Dear colleague,

A Coulombic trap in the depletion layer of a storage node emits at a rate set by the field at its site, so cells with identical traps at different positions leak differently. I derive here the distribution of the enhancement factor for a randomly placed trap, its mean and spread, and the retention times that follow, and then evaluate them for a lightly doped node.

## Conventions and premises

I use SI units. The elementary charge is $q>0$, Boltzmann's constant is $k$, the temperature is $T$, and the permittivity of the semiconductor is $\varepsilon=\varepsilon_r\varepsilon_0$. The symbol $F$ denotes the magnitude of the electric field. The enhancement factor of a randomly placed trap is the random variable $G$, a value of it is $g$, and angle brackets denote an average over trap position. The results hold under the following six premises.

1. **Junction.** The storage node is an n-type region of uniform donor density $N_D$. It forms an abrupt planar junction with a heavily doped p-type region, whose share of the depletion width and of the potential drop is set to zero. In the depletion approximation the charge density is $qN_D$ for $0<x<W$, with $x$ measured from the junction, and the field vanishes at $x=W$. The charge of the traps is left out of this space charge.

2. **Trap.** A trap is neutral when it holds an electron and has charge $+q$ when empty. It attracts the departing electron as a point charge in a medium of permittivity $\varepsilon$. Every trap has the same level, at a depth $E_t$ below the conduction-band edge at its site, and the field does not shift this level.

3. **One-dimensional Poole–Frenkel emission.** The electron leaves by thermal activation, without tunnelling, along the line on which the field pulls it. The rate is $w_n=\nu\exp(-E_b/kT)$, where $E_b>0$ is the height of the barrier top above the trap level and the prefactor $\nu$ is independent of the field. Along the escape path the junction field is taken as uniform, with its value at the trap site.

4. **Generation cycle.** An empty trap is refilled from the valence band, which emits a hole, at a rate $w_p$ independent of field and position. Emitted carriers are swept out and are not recaptured. Electron emission is the slow step of the cycle, in a limit that I specify below equation (7).

5. **Position.** The coordinate $x$ of a trap is uniformly distributed between $0$ and $W$.

6. **Retention.** A cell contains one such trap, and the steady current of that trap is its whole leakage. The cell loses its datum when a charge $Q_c$ has leaked away. The junction field is held at its initial value during this loss.

## The field in the depletion layer

With premise 1, Gauss's law for the field component $\mathcal E_x$ reads $d\mathcal E_x/dx=qN_D/\varepsilon$. Integrating from the depletion edge, where $\mathcal E_x=0$, gives $\mathcal E_x=-(qN_D/\varepsilon)(W-x)$. The field therefore points toward the p side, and it pushes electrons toward the node and holes away from it. Its magnitude is

$$
F(x)=F_m\left(1-\frac{x}{W}\right),\qquad F_m=\frac{qN_DW}{\varepsilon}. \tag{1}
$$

The total potential drop $V_j$, the sum of the built-in voltage and the reverse bias, is the area under this triangular profile:

$$
V_j=\int_0^W F\,dx=\frac{F_mW}{2},\qquad\text{so that}\qquad F_m=\sqrt{\frac{2qN_DV_j}{\varepsilon}}. \tag{2}
$$

The second form follows on eliminating $W$ with equation (1).

## Barrier lowering at one trap

Let $r>0$ be the distance of the electron from the trap in the direction of the electric force, and take the conduction-band edge at the trap site, without the trap's own potential, as the zero of energy. By premises 2 and 3 the potential energy of the electron is the sum of a Coulomb term and a linear term:

$$
U(r)=-\frac{q^2}{4\pi\varepsilon r}-qFr .
$$

Its derivative is $U'(r)=q^2/(4\pi\varepsilon r^2)-qF$, which for $F>0$ vanishes at the single point

$$
r_*=\sqrt{\frac{q}{4\pi\varepsilon F}}. \tag{3}
$$

This point is a maximum, because $U''(r)=-q^2/(2\pi\varepsilon r^3)$ is negative. At $r_*$ the condition $U'=0$ makes the Coulomb term equal to the linear term, so $U(r_*)=-2qFr_*$. Without a field the barrier top lies at $U=0$, approached as $r\to\infty$. The field thus lowers the barrier by

$$
\Delta E(F)=2qFr_*=\sqrt{\frac{q^3F}{\pi\varepsilon}}. \tag{4}
$$

The remaining barrier is $E_b=E_t-\Delta E$. Inserting it in the rate of premise 3 separates a zero-field rate from a field factor:

$$
w_n=w_0\,g,\qquad w_0=\nu\exp\left(-\frac{E_t}{kT}\right),\qquad g=\exp\left(\frac{\Delta E}{kT}\right).
$$

Since $\Delta E$ is proportional to $\sqrt F$, I can write it as $\Delta E_m\sqrt{F/F_m}$, where $\Delta E_m=\Delta E(F_m)$ is the lowering at the junction. The enhancement then takes the form

$$
g=\exp\left(B\sqrt{\frac{F}{F_m}}\right),\qquad B=\frac{\Delta E_m}{kT}=\frac{1}{kT}\sqrt{\frac{q^3F_m}{\pi\varepsilon}}. \tag{5}
$$

It runs from $1$ at the depletion edge to $e^B$ at the junction. The requirement $E_b>0$ of premise 3 is met at every position if $E_t>\Delta E_m$.

## From emission rate to leakage current

A steady current requires the trap to be refilled after each emission. Let $f$ be the probability that the trap holds an electron. By premise 4 it empties at the rate $w_n$ and fills at the rate $w_p$, so

$$
\frac{df}{dt}=-w_nf+w_p(1-f).
$$

The stationary solution is $f=w_p/(w_n+w_p)$. Each completed cycle sends one electron to the node and one hole to the p side, and so removes a positive charge $q$ from the node. The number of cycles per unit time is $w_nf$, and the current is

$$
I=q\,\frac{w_nw_p}{w_n+w_p}=\frac{I_0\,g}{1+\eta g},\qquad I_0=qw_0,\qquad \eta=\frac{w_0}{w_p}. \tag{6}
$$

Because $g\le e^B$, the relative amount by which this current falls short of $I_0g$ is bounded at every position:

$$
0<1-\frac{I}{I_0g}=\frac{\eta g}{1+\eta g}<\eta e^B. \tag{7}
$$

The limit meant in premise 4 is $\eta e^B\to0$. In that limit, which I use from here on, $I=I_0g$: the enhancement of the emission rate is also the enhancement of the leakage current. The reference current $I_0$ is that of a trap with no barrier lowering.

## The distribution of the enhancement

Combining equations (1) and (5) expresses the enhancement through the trap position:

$$
G=\exp\left(B\sqrt{1-\frac{x}{W}}\right).
$$

For $B>0$ this is a strictly decreasing function of $x$. Choose a threshold $g$ between $1$ and $e^B$. The logarithm is increasing, so $G>g$ is equivalent to $\sqrt{1-x/W}>\ln g/B$. Both sides of this inequality are non-negative, so squaring preserves it, and solving for the position gives

$$
\frac{x}{W}<1-\left(\frac{\ln g}{B}\right)^2 .
$$

The traps that exceed the threshold thus fill a slab next to the junction. By premise 5 the probability of lying in a slab equals its thickness divided by $W$. Hence the first main result is

$$
\boxed{\,S(g)\equiv\Pr(G>g)=1-\left(\frac{\ln g}{B}\right)^2,\qquad 1\le g\le e^B .\,} \tag{8}
$$

Outside this interval $S=1$ for $g<1$ and $S=0$ for $g>e^B$. The probability density is minus the derivative of $S$:

$$
p(g)=\frac{2\ln g}{B^2g},\qquad 1\le g\le e^B. \tag{9}
$$

It integrates to $S(1)-S(e^B)=1$. The derivative of $\ln g/g$ is $(1-\ln g)/g^2$, so for $B>1$ the density peaks at $g=e$, whatever the value of $B$. The logarithm $y=\ln G$ has the density $p\,dg/dy=2y/B^2$, so a histogram of your values of $\ln(I/I_0)$ would, under these premises, be a straight ramp that rises from zero and ends abruptly at $y=B$.

Solving $S(g)=\varphi$ gives the enhancement exceeded by a fraction $\varphi$ of the traps:

$$
g_\varphi=\exp\left(B\sqrt{1-\varphi}\right). \tag{10}
$$

This is the enhancement of a trap at $x=\varphi W$. The median is $g_{1/2}=\exp(B/\sqrt2)$, and it coincides with the enhancement at the spatially averaged field $F_m/2$.

The width $W$ has cancelled from equation (8). Two junctions of the same permittivity and temperature with the same peak field therefore have the same distribution of enhancement, even if their dopings differ. If you fix the potential drop instead, equations (2) and (5) give $B\propto(N_DV_j)^{1/4}/T$, so lighter doping narrows the range of $G$.

## The mean and the spread

Introduce $s=\sqrt{1-x/W}$, so that $G=e^{Bs}$. Then $x=W(1-s^2)$ and $|dx|/W=2s\,ds$, which means that $s$ has the density $2s$ on the interval from $0$ to $1$. The mean enhancement, which I call $M(B)$, is

$$
M(B)=\langle G\rangle=\frac1W\int_0^W G\,dx=2\int_0^1 s\,e^{Bs}\,ds. \tag{11}
$$

Integration by parts gives

$$
\int_0^1 s\,e^{Bs}\,ds=\left[\frac{s\,e^{Bs}}{B}\right]_0^1-\frac1B\int_0^1e^{Bs}\,ds=\frac{e^B}{B}-\frac{e^B-1}{B^2}.
$$

Putting the terms over a common denominator yields the second main result:

$$
\boxed{\,\langle G\rangle=M(B)=\frac{2\left[(B-1)e^B+1\right]}{B^2}.\,} \tag{12}
$$

The same mean follows from the distribution (8). A variable that is at least $1$ has the mean $1+\int_1^\infty S(g)\,dg$. Substituting $g=e^y$, and using the result of two integrations by parts,

$$
\int_0^B y^2e^y\,dy=(B^2-2B+2)e^B-2, \tag{13}
$$

one finds

$$
1+\int_0^B\left(1-\frac{y^2}{B^2}\right)e^y\,dy=e^B-\frac{(B^2-2B+2)e^B-2}{B^2}.
$$

The term $e^B$ cancels against the leading term of the fraction, and what remains is equation (12).

For the behaviour at weak field, expand the exponential in equation (11). Its series converges uniformly on the interval and may be integrated term by term:

$$
M(B)=2\sum_{n=0}^\infty\frac{B^n}{n!\,(n+2)}=1+\frac{2B}{3}+\frac{B^2}{4}+\cdots. \tag{14}
$$

The mean therefore tends to $1$ as the field is removed. For the behaviour at large $B$, divide equation (12) by the largest enhancement:

$$
\frac{M(B)}{e^B}=\frac2B-\frac{2}{B^2}+\frac{2e^{-B}}{B^2}. \tag{15}
$$

The ratio of the mean to the maximum is asymptotic to $2/B$.

Higher moments need no new integral. Since $G^n=e^{nBs}$, raising $G$ to a power replaces $B$ by $nB$ in equation (11), and the integration by parts holds for either sign of the exponent. Thus $\langle G^n\rangle=M(nB)$ for every real $n\ne0$, and the variance is

$$
\sigma_G^2=M(2B)-M(B)^2. \tag{16}
$$

The total current of $N$ independently placed traps then has the mean $NI_0M(B)$ and, because independent variances add, the relative standard deviation $\sigma_G/(M\sqrt N)$.

You can also ask what share $\Phi$ of the mean current comes from the leakiest fraction $\varphi$ of the traps. These have $s>\sqrt{1-\varphi}$. The antiderivative of $2s\,e^{Bs}$ is $2h(Bs)/B^2$ with $h(z)=(z-1)e^z$, and $h(0)=-1$. Dividing the partial integral by the full one gives

$$
\Phi(\varphi)=\frac{h(B)-h\!\left(B\sqrt{1-\varphi}\right)}{h(B)+1}. \tag{17}
$$

## Mean against median, and the activation energy

Both of these follow from the logarithmic derivative of $M$. Differentiating equation (11) under the integral brings down a factor $s$, and equation (13) with $y=Bs$ evaluates the new integral:

$$
\lambda(B)\equiv\frac{d\ln M}{dB}=\frac{\int_0^1s^2e^{Bs}\,ds}{\int_0^1s\,e^{Bs}\,ds}=\frac{(B^2-2B+2)e^B-2}{B\left[(B-1)e^B+1\right]}. \tag{18}
$$

The middle expression is the average of $s$ with each trap weighted by its current, so $\lambda<1$. A further differentiation gives the variance of $s$ under the same weighting, which is positive. Hence $\lambda$ rises strictly from its value $2/3$ at $B=0$.

Because $M(0)=1$, the quantity $(\ln M)/B$ is the average of $\lambda$ between $0$ and $B$. It too rises strictly from $2/3$, and by equation (15) it tends to $1$. It therefore passes the value $1/\sqrt2$, which belongs to the median, at a single point $B_c$. Solving $\ln M(B_c)=B_c/\sqrt2$ numerically gives $B_c$ = 1.57. Evaluating the enhancement at the average field $F_m/2$ overestimates the mean leakage for $B<B_c$ and underestimates it for $B>B_c$.

Define the activation energy of a current as $E_a=-\partial\ln I/\partial(1/kT)$ at fixed field, and take $\nu$, $E_t$ and $\varepsilon$ as independent of temperature. For one trap, $\ln I=\ln(q\nu)-E_t/kT+s\,\Delta E_m/kT$. For the mean current the last term is replaced by $\ln M(B)$, with $\partial B/\partial(1/kT)=\Delta E_m$. The two activation energies are

$$
E_a^{\text{one}}=E_t-s\,\Delta E_m=E_t-kT\ln G,\qquad E_a^{\text{mean}}=E_t-\lambda(B)\,\Delta E_m. \tag{19}
$$

At a given temperature, the activation energies of individual cells thus lie on a straight line of slope $-kT$ when plotted against the logarithm of their leakage.

## Retention times

By premise 6 the current of a cell is constant while the charge $Q_c$ is lost. Its retention time is therefore

$$
t_R=\frac{Q_c}{I_0G}=\frac{t_0}{G},\qquad t_0=\frac{Q_c}{I_0}. \tag{20}
$$

A cell fails before a time $t$ when $G>t_0/t$. Equation (8) then gives the failing fraction of these one-trap cells:

$$
\Pr(t_R<t)=1-\left[\frac{\ln(t_0/t)}{B}\right]^2,\qquad t_{\min}\equiv t_0e^{-B}\le t\le t_0. \tag{21}
$$

A refresh interval shorter than $t_{\min}$ loses no cell of the model. Above that limit, putting $t=t_{\min}e^{\delta}$ with $0\le\delta\le B$ turns equation (21) into $2\delta/B-\delta^2/B^2$, so the failing fraction starts linearly in $\delta$. Equation (21) also gives you a way to extract the two parameters from retention data: the square root of the surviving fraction equals $(\ln t_0-\ln t)/B$, a straight line in $\ln t$ with slope $-1/B$ that reaches zero at $t_0$.

The mean retention time is the moment with $n=-1$:

$$
\langle t_R\rangle=t_0M(-B)=\frac{2t_0\left[1-(B+1)e^{-B}\right]}{B^2}. \tag{22}
$$

The Cauchy–Schwarz inequality gives $\langle G\rangle\langle1/G\rangle>1$ for a positive $G$ that is not constant. The mean retention time therefore exceeds $t_0/M(B)$, the time you would infer from the mean current.

## A lightly doped storage node

Take a peak field $F_m$ of 0.1 MV/cm and a temperature of 360 K. The remaining inputs are assumed parameters of a model node, and the results are those of the model. I assume a relative permittivity of 12, a donor density of 3 × 10¹⁶ cm⁻³, a zero-field emission rate $w_0$ of 1000 s⁻¹, a rate ratio $\eta$ of 0.001, and a critical charge $Q_c$ of 10000 elementary charges.

Equations (1) and (2) give a depletion width of 221 nm and a total potential drop of 1.11 V. For a trap at the peak field, equation (3) puts the barrier top 3.46 nm from the trap, and equation (4) gives a lowering of 69.3 meV. With $kT$ equal to 31.0 meV, the parameter of the distribution is $B$ = 2.23, and the largest enhancement is $e^B$ = 9.33. By equation (7), using $I=I_0G$ overstates the current of any trap by less than 0.933 %.

The mean enhancement (12) is 5.02, and the standard deviation from equation (16) is 2.28. Since $B>B_c$, the mean lies above the median, which is 4.85. The reference current is $I_0$ = 1.60 × 10⁻¹⁶ A, so the mean current per trap is 8.04 × 10⁻¹⁶ A. Equation (18) gives $\lambda$ = 0.771, and the activation energy of the mean current lies 53.4 meV below $E_t$.

The retention time without enhancement is $t_0$ = 10 s. Equations (10), (17) and (20) give the following values at the boundary of the leakiest fraction $\varphi$ of the cells.

| Fraction $\varphi$ | Position $\varphi W$ (nm) | Enhancement $g_\varphi$ | Retention time (s) | Share $\Phi$ of mean current (%) |
|---|---|---|---|---|
| 0.9 | 199 | 2.03 | 4.94 | 96.8 |
| 0.5 | 111 | 4.85 | 2.06 | 69.5 |
| 0.1 | 22.1 | 8.32 | 1.20 | 17.6 |
| 0.01 | 2.21 | 9.23 | 1.08 | 1.85 |

The mean retention time (22) is 2.62 s, whereas the mean current would suggest 1.99 s. If you refresh every 1.5 s, equation (21) gives a failing fraction of 27.8 % of the one-trap cells. Trap position spreads their retention times over a factor of 9.33, from 10 s down to $t_{\min}$ = 1.07 s, and with a refresh interval below $t_{\min}$ none of them fails.

Failures set in abruptly at $t_{\min}$, earlier for a stronger field, and take in every cell at the same $t_0$ = 10 s. The curves show equation (21) against the refresh interval for peak fields of 0.1, 0.15 and 0.2 MV/cm, at 360 K and with $\varepsilon_r$, $w_0$ and $Q_c$ held fixed. Doubling $F_m$ multiplies $B$ by $\sqrt2$, which lowers $t_{\min}$ from 1.07 s to 0.425 s and raises the failing fraction at the marked interval of 1.5 s from 27.8 % to 63.9 %.

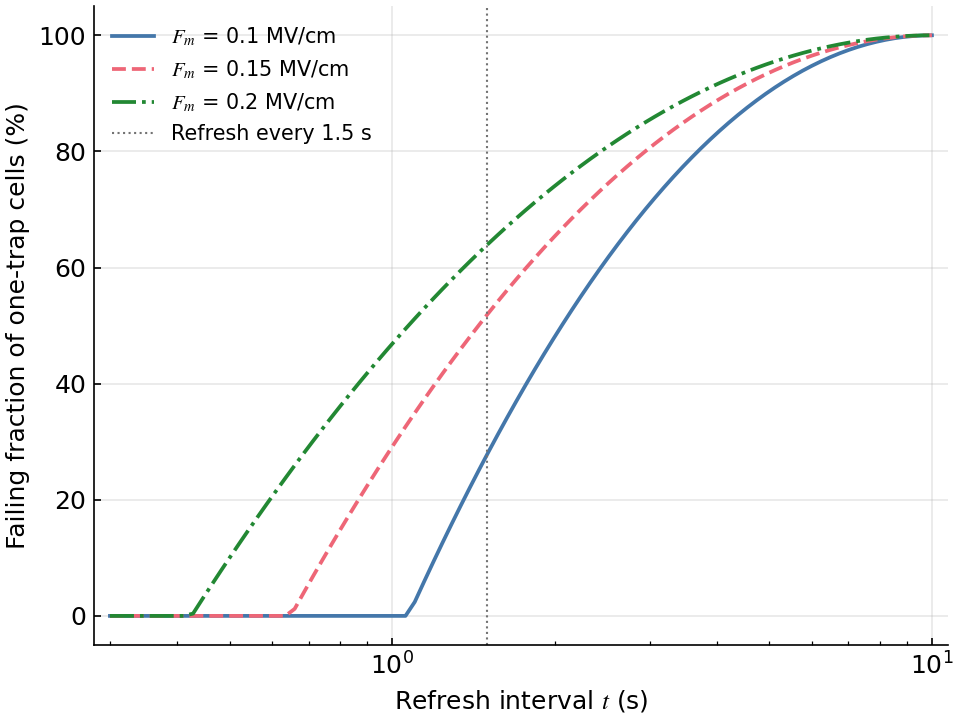

